Question: Does the gap in hydrogen's Dirac spectrum survive a uniform electric field?

My notes say that H₀ = cα·p + βmc² has the spectrum (−∞, −mc²] ∪ [mc², ∞), that the Coulomb potential leaves this essential spectrum alone, and that it adds infinitely many eigenvalues in the gap, accumulating at +mc². For hydrogen the gap is 1.022 MeV wide and the ground state is bound by 13.6 eV. The proof wants a potential that decays at infinity. Where exactly is that used? And if I put the atom in a uniform field of 10⁸ V/m, what happens to the spectrum, and how far does the ground level move?

Answer:

The decay is used in one estimate. In a uniform field the essential spectrum becomes the whole real line, however weak the field. The ground level nevertheless moves by a small amount, of second order in the field.

Conventions: the nucleus is a fixed point charge +e and the electron has charge −e. The letter α denotes Dirac matrices, so I write ζ = e²/(4πε₀ħc) for the fine-structure constant. The Coulomb energy is V = −ζħc/r, and H = H₀ + V.

1. Where decay enters

Hardy's inequality ‖ψ/r‖ ≤ 2‖∇ψ‖ and the identity ‖H₀ψ‖² = c²‖pψ‖² + m²c⁴‖ψ‖² give

‖Vψ‖ ≤ 2ζ‖H₀ψ‖.

For hydrogen 2ζ = 0.0146, which is below 1, so by the Kato–Rellich theorem H is self-adjoint on H¹, the domain of H₀. For nonreal λ, since V = −|V|,

(H − λ)⁻¹ − (H₀ − λ)⁻¹ = [(H − λ)⁻¹|V|^½] [|V|^½(H₀ − λ)⁻¹].

The first bracket extends to a bounded operator. For the second, cut |V|^½ at a radius R:

• Inside R, r^(−½) belongs to L⁴. So does (c²p² + m²c⁴)^(−½) as a function of p. A product f(x)g(p) with both factors in L⁴ is compact.
• Outside R, |V|^½ is at most (ζħc/R)^½, which tends to zero as R → ∞.

The second bracket is therefore a norm limit of compact operators, hence compact. Weyl's theorem then says that H and H₀ have the same essential spectrum. The second bullet is where decay at infinity enters.

2. What a uniform field does to the spectrum

A field F > 0 along +z adds the energy eFz:

H_F = H + eFz.

This grows at large |z|, so the second bullet fails. Self-adjointness survives: a Dirac operator propagates at speed at most c, and Chernoff's theorem gives essential self-adjointness on smooth, compactly supported spinors.

To find the new essential spectrum, pick any real E and go far towards negative z, where W(z) = E − eFz exceeds mc². Define k(z) and a normalised spinor u(z) by

ħck = √(W² − m²c⁴),  (ħck α_z + βmc²)u = Wu.

Take ψ = φ e^(iS) u with dS/dz = k and a smooth envelope φ. The large terms cancel, leaving

(H_F − E)ψ = e^(iS) [−iħc(α·∇φ)u − iħcφ α_z u′ + Vφu].

With u = (cos(θ/2)χ, sin(θ/2)σ_zχ), where χ is a constant unit two-spinor and cos θ = mc²/W, the spinor turns at the rate

|u′| = eF mc² / (2W√(W² − m²c⁴)).

Now let φ have width nℓ and centre z = −n²ℓ, with ℓ a fixed length and ‖φ‖ = 1. As n → ∞ the three terms fall as 1/n, 1/n⁴ and 1/n². So ‖(H_F − E)ψ‖ → 0 while ψ tends weakly to zero. By Weyl's criterion E lies in the essential spectrum. Since E was arbitrary,

σ_ess(H_F) = ℝ for every F > 0.

No isolated eigenvalue is left, because there is no gap to hold one.

Position z along the field axis is varied in the plot, which shows the shifted continuum edges ±mc² + eFz at a fixed F = 10⁸ V/m, with the Coulomb potential left out. The edges stay 2mc² apart at each z, but both tilt, so the energy E = 0 from the middle of the field-free gap meets the upper continuum 5.11 mm downhill and the lower one equally far uphill.

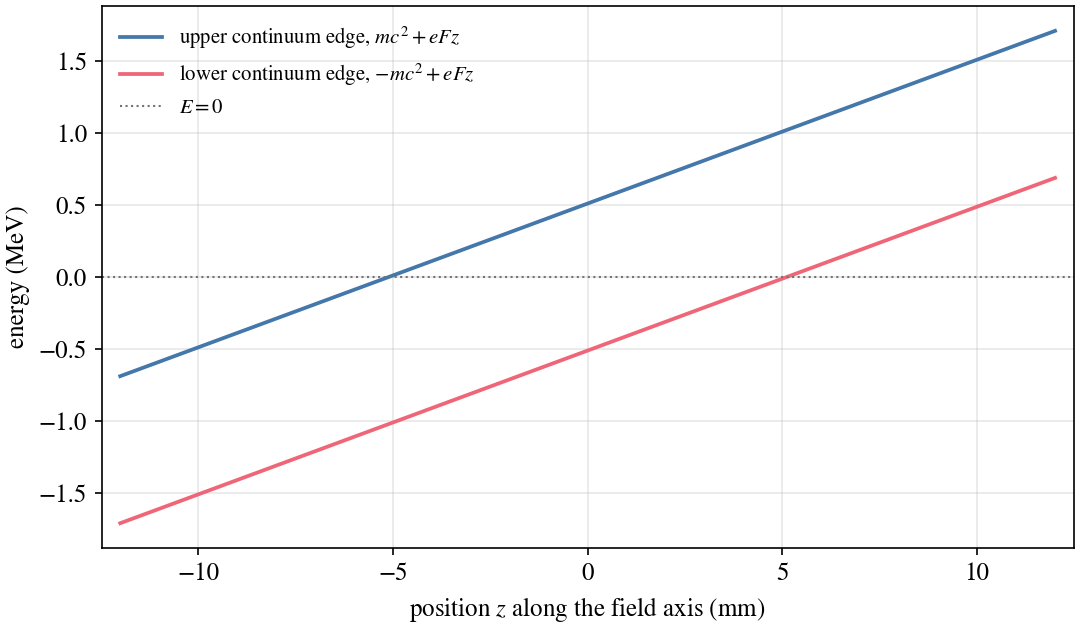

3. The first correction to the ground level

To leading order in ζ, the upper components of states near +mc² obey the Schrödinger equation. Measure lengths in a₀ and energies in E_h = ζ²mc², with energy zero at mc². Then

h = −½∇² − 1/r + fz,  f = eFa₀/E_h,

and at f = 0 the ground state is ψ₀ = e^(−r)/√π with ε₀ = −½. The first-order shift f⟨z⟩ vanishes by parity. Writing h₀ for h at f = 0, the first-order state obeys

(h₀ − ε₀)ψ₁ = −zψ₀.

Try ψ₁ = Gψ₀. The left side becomes −½ψ₀(∇²G − 2∂G/∂r). For G = −z(1 + r/2),

∇²G = −2z/r,  ∂G/∂r = −z/r − z,

so the left side is −zψ₀, as required. The second-order coefficient is

ε₂ = ⟨ψ₀|z|ψ₁⟩ = −⅓(⟨r²⟩ + ½⟨r³⟩) = −⅓(3 + 15/4) = −9/4.

Hence

ΔE = −(9/4) f² E_h = −9π ε₀ a₀³ F²,

where ε₀ in the last expression is the vacuum permittivity.

What does this number mean when no isolated eigenvalue exists? The value of ε₂ makes the equation for ψ₂ solvable. With ψ = ψ₀ + fψ₁ + f²ψ₂,

(h − ε₀ − f²ε₂)ψ = f³(zψ₂ − ε₂ψ₁) − f⁴ε₂ψ₂.

The remainder is of order f³. Over a time t, in units of ħ/E_h, ψ therefore departs from a stationary state of the shifted energy by at most t times that remainder's norm. The level persists as a long-lived localised state.

4. Size in hydrogen

At F = 10⁸ V/m the reduced field is f = 1.94 × 10⁻⁴, and

ΔE = −2.32 µeV.

In magnitude this is 1.70 × 10⁻⁷ of the binding energy and 2.27 × 10⁻¹² of the gap.

The two energies in your question also set two barriers. Let B be the binding energy and put E = mc² − B. Keep the field alone in the barrier region, with zero transverse momentum. The shifted upper continuum reaches E on the downhill side at a distance B/(eF) = 136 nm. The shifted lower continuum reaches it on the uphill side at (2mc² − B)/(eF) = 10.2 mm.

In the WKB approximation the density falls across a barrier by e^(−G), where

G = 2m²c³/(eFħ) · ∫√(1 − w²) dw,  w = (E − eFz)/(mc²).

With b = B/(mc²), the downhill integral runs from 1 − b to 1 and the uphill one from −1 to 1 − b. Together they make π/2, so

G_down + G_up = πm²c³/(eFħ).

For small b and B = E_h/2, G_down tends to 2/(3f). The values are G_down = 3430 and G_up = 4.16 × 10¹⁰. In this estimate the route into the upper continuum has the smaller exponent.

The accumulation at +mc² is affected much sooner. On the downhill axis the potential −1/|z| − f|z| has its maximum, −2√f, at |z| = 1/√f. An unperturbed level −1/(2n²) lies above this saddle when

n > 1/(2f^¼) = 4.23.

So a finite number of shells start below the saddle, and the infinite sequence approaching +mc² starts above it. The essential spectrum fills the whole gap, while the ground level moves by 2.32 µeV downwards.